# Sheath and Ohmic heating in a magnetron: solution key

**Question.** Four model metal targets are run in turn in argon in one magnetron at a fixed current $I=$ 2 A. They differ in their net electron yield $\gamma$, the number of electrons that escape from the target per arriving ion. The assumed yields are 0.05, 0.10, 0.15 and 0.20. Find the discharge voltage $V$ as a function of $\gamma$, and find what the intercept of $1/V$ at $\gamma=0$ says about Ohmic heating.

**Premises.** The discharge is steady, and all ions are singly charged. Currents and voltages are magnitudes, and $e$ is the elementary charge.

- A fraction $q$ of $V$ falls across the ionisation region, and the fraction $1-q$ falls across the cathode sheath. Assumed: $q=$ 0.15.
- All ions are born on one plane in the ionisation region. A fraction $u$ of the drop $qV$ lies between the sheath edge and this plane. Assumed: $u=$ 0.4.
- A fraction $b$ of the ions returns to the target. Each other ion leaves sideways with one electron, at the potential of the plane, and carries no net current. Assumed: $b=$ 0.7.
- Energy gained by emitted electrons in the sheath makes ion pairs at a mean cost $W_h$. Energy gained by all electrons in the ionisation region is credited to the bulk electrons and makes pairs at a mean cost $W_c$. Assumed: $W_h=$ 30 eV and $W_c=$ 50 eV.
- The quantities $q,u,b,W_h,W_c$ are the same for all four targets and in the extrapolation to $\gamma=0$.

## (a) Electron share of the current [3 marks]

Let $I_i$ be the ion current at the target. The emitted electrons carry $\gamma I_i$, so

$$I=(1+\gamma)I_i .$$

Between the sheath edge and the plane the electron current is $\gamma I_i$. Each returning ion leaves one electron behind at the plane, so beyond the plane the electron current is $(1+\gamma)I_i$. The average over the potential drop, divided by $I$, is the electron share

$$f(\gamma)=\frac{u\gamma+(1-u)(1+\gamma)}{1+\gamma}=\frac{\gamma+1-u}{1+\gamma},\qquad f(0)=1-u .$$

## (b) Two heating powers [3 marks]

The sheath gives the emitted electrons the power

$$P_h=\gamma I_i(1-q)V .$$

The field in the ionisation region gives the electrons the Ohmic power

$$P_c=f I\,qV=(\gamma+1-u)I_i\,qV .$$

The ions gain $P_i=I_i(1-q+qu)V$. The sum is $P_h+P_c+P_i=(1+\gamma)I_iV=IV$, so the energy account closes.

## (c) Two-channel ion balance [5 marks]

Let $n_h$ and $n_c$ be the ionisation rates of the two channels, each multiplied by $e$. Then $I_i=b(n_h+n_c)$, $n_h=eP_h/W_h$ and $n_c=eP_c/W_c$. With

$$H=\frac{ebV\gamma(1-q)}{W_h},\qquad C=\frac{ebVq(\gamma+1-u)}{W_c},$$

the steady state reads

$$\begin{pmatrix}n_h\\ n_c\end{pmatrix}=\begin{pmatrix}H&H\\ C&C\end{pmatrix}\begin{pmatrix}n_h\\ n_c\end{pmatrix}.$$

A nonzero solution requires

$$(H-1)(C-1)-HC=1-H-C=0 .$$

Hence $H+C=1$, and the solution has $n_h:n_c=H:C$. The numbers $H$ and $C$ are therefore the shares of ionisation due to sheath and Ohmic heating. Division of $H+C=1$ by $V$ gives

$$\boxed{\frac1V=A+B\gamma},\qquad A=\frac{ebq(1-u)}{W_c},\qquad B=eb\left(\frac{1-q}{W_h}+\frac{q}{W_c}\right).$$

The current has cancelled. For the assumed parameters, $A=$ 0.00126 V⁻¹ and $B=$ 0.0219 V⁻¹.

## (d) Comparison with the general statement [4 marks]

For any distribution of the ionisation, let $f$ be the electron share averaged over the drop $qV$. The same powers and costs then give

$$\frac1V=eb\left[\frac{\gamma(1-q)}{W_h}+\frac{q f(1+\gamma)}{W_c}\right].$$

Insertion of $f(\gamma)$ from (a) returns the boxed law. The intercept of the general relation is $ebqf(0)/W_c$, which equals $A$ if $f(0)=1-u$, as in (a).

If $f$ keeps the value $1-u$ for every target, the relation is again a straight line with intercept $A$, but its slope is

$$B_f=eb\left(\frac{1-q}{W_h}+\frac{q(1-u)}{W_c}\right)=B-\frac{ebqu}{W_c}.$$

In the one-plane model, constant $f$ requires the plane to shift with the target: the fraction of the drop on its target side must be $(1+\gamma)u$ in place of $u$. For $\gamma>0$, $q>0$ and $u>0$ the smaller slope gives a higher voltage, $V_f=1/(A+B_f\gamma)$.

| $\gamma$ | $f(\gamma)$ | $1/V$ (V⁻¹) | $V$ (V) | $V_f$ (V) | Ohmic share $C$ | $P_c/P_h$ |
|---|---|---|---|---|---|---|
| 0.05 | 0.619 | 0.00236 | 424 | 432 | 0.579 | 2.29 |
| 0.10 | 0.636 | 0.00345 | 290 | 297 | 0.426 | 1.24 |
| 0.15 | 0.652 | 0.00455 | 220 | 226 | 0.346 | 0.882 |
| 0.20 | 0.667 | 0.00565 | 177 | 183 | 0.298 | 0.706 |

The columns $C$ and $P_c/P_h$ belong to the fixed plane. All entries are results of the model.

## (e) What the intercept measures [5 marks]

**Test for Ohmic heating.** With $b>0$ and $u<1$, $A$ vanishes if and only if $q=0$. In that case $V=W_h/(eb\gamma)$, and the sheath supplies all the ionisation. A positive intercept therefore shows that Ohmic heating is present.

$1/V$ is plotted against $\gamma$ for $q=0$, 0.15 and 0.3, with $u=$ 0.4, $b=$ 0.7, $W_h=$ 30 eV and $W_c=$ 50 eV held fixed. All three relations are straight lines, but only the one for $q=0$ passes through the origin; the intercept rises in proportion to $q$.

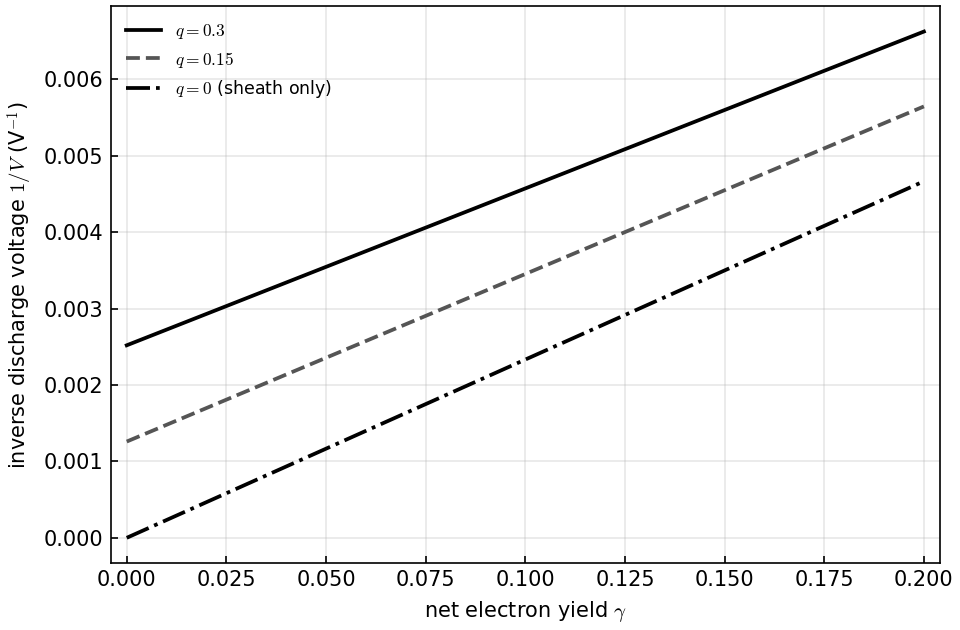

**Size of the drop.** The intercept fixes the product $bq(1-u)/W_c$. To obtain $q$ from it, the other three quantities must be known:

$$q=\frac{A W_c}{eb(1-u)} .$$

The first two targets give the intercept

$$A=\frac{\gamma_2/V_1-\gamma_1/V_2}{\gamma_2-\gamma_1}.$$

With the voltages $V_1$ and $V_2$ from the table this is 0.00126 V⁻¹, and the formula for $q$ returns 0.150, the value put in. The extrapolated voltage at $\gamma=0$ is $1/A=$ 794 V.

**Ohmic share at finite yield.** From the definition of $C$,

$$C=AV(1+\gamma)\frac{f(\gamma)}{f(0)} .$$

For constant $f$ this becomes $AV(1+\gamma)$, so the intercept, the voltage and the yield suffice. For the fixed plane it becomes $AV[1+\gamma/(1-u)]$, so $u$ is needed as well.

**Power and ionisation are different shares.** The ratio of the heating powers is

$$\frac{P_c}{P_h}=\frac{q(\gamma+1-u)}{\gamma(1-q)},\qquad \frac{C}{H}=\frac{W_h}{W_c}\,\frac{P_c}{P_h}.$$

For the second target, $P_h=$ 44.8 W, $P_c=$ 55.3 W and $P_i=$ 479 W. Ohmic heating here supplies more than half of the electron power but less than half of the ionisation, because $W_c>W_h$.

**Answer.** At fixed $q,u,b,W_h,W_c$, $1/V$ is linear in $\gamma$. Its intercept $ebqf(0)/W_c$ is the Ohmic ionisation per returning ion and per volt, multiplied by $b$, in the limit $\gamma=0$.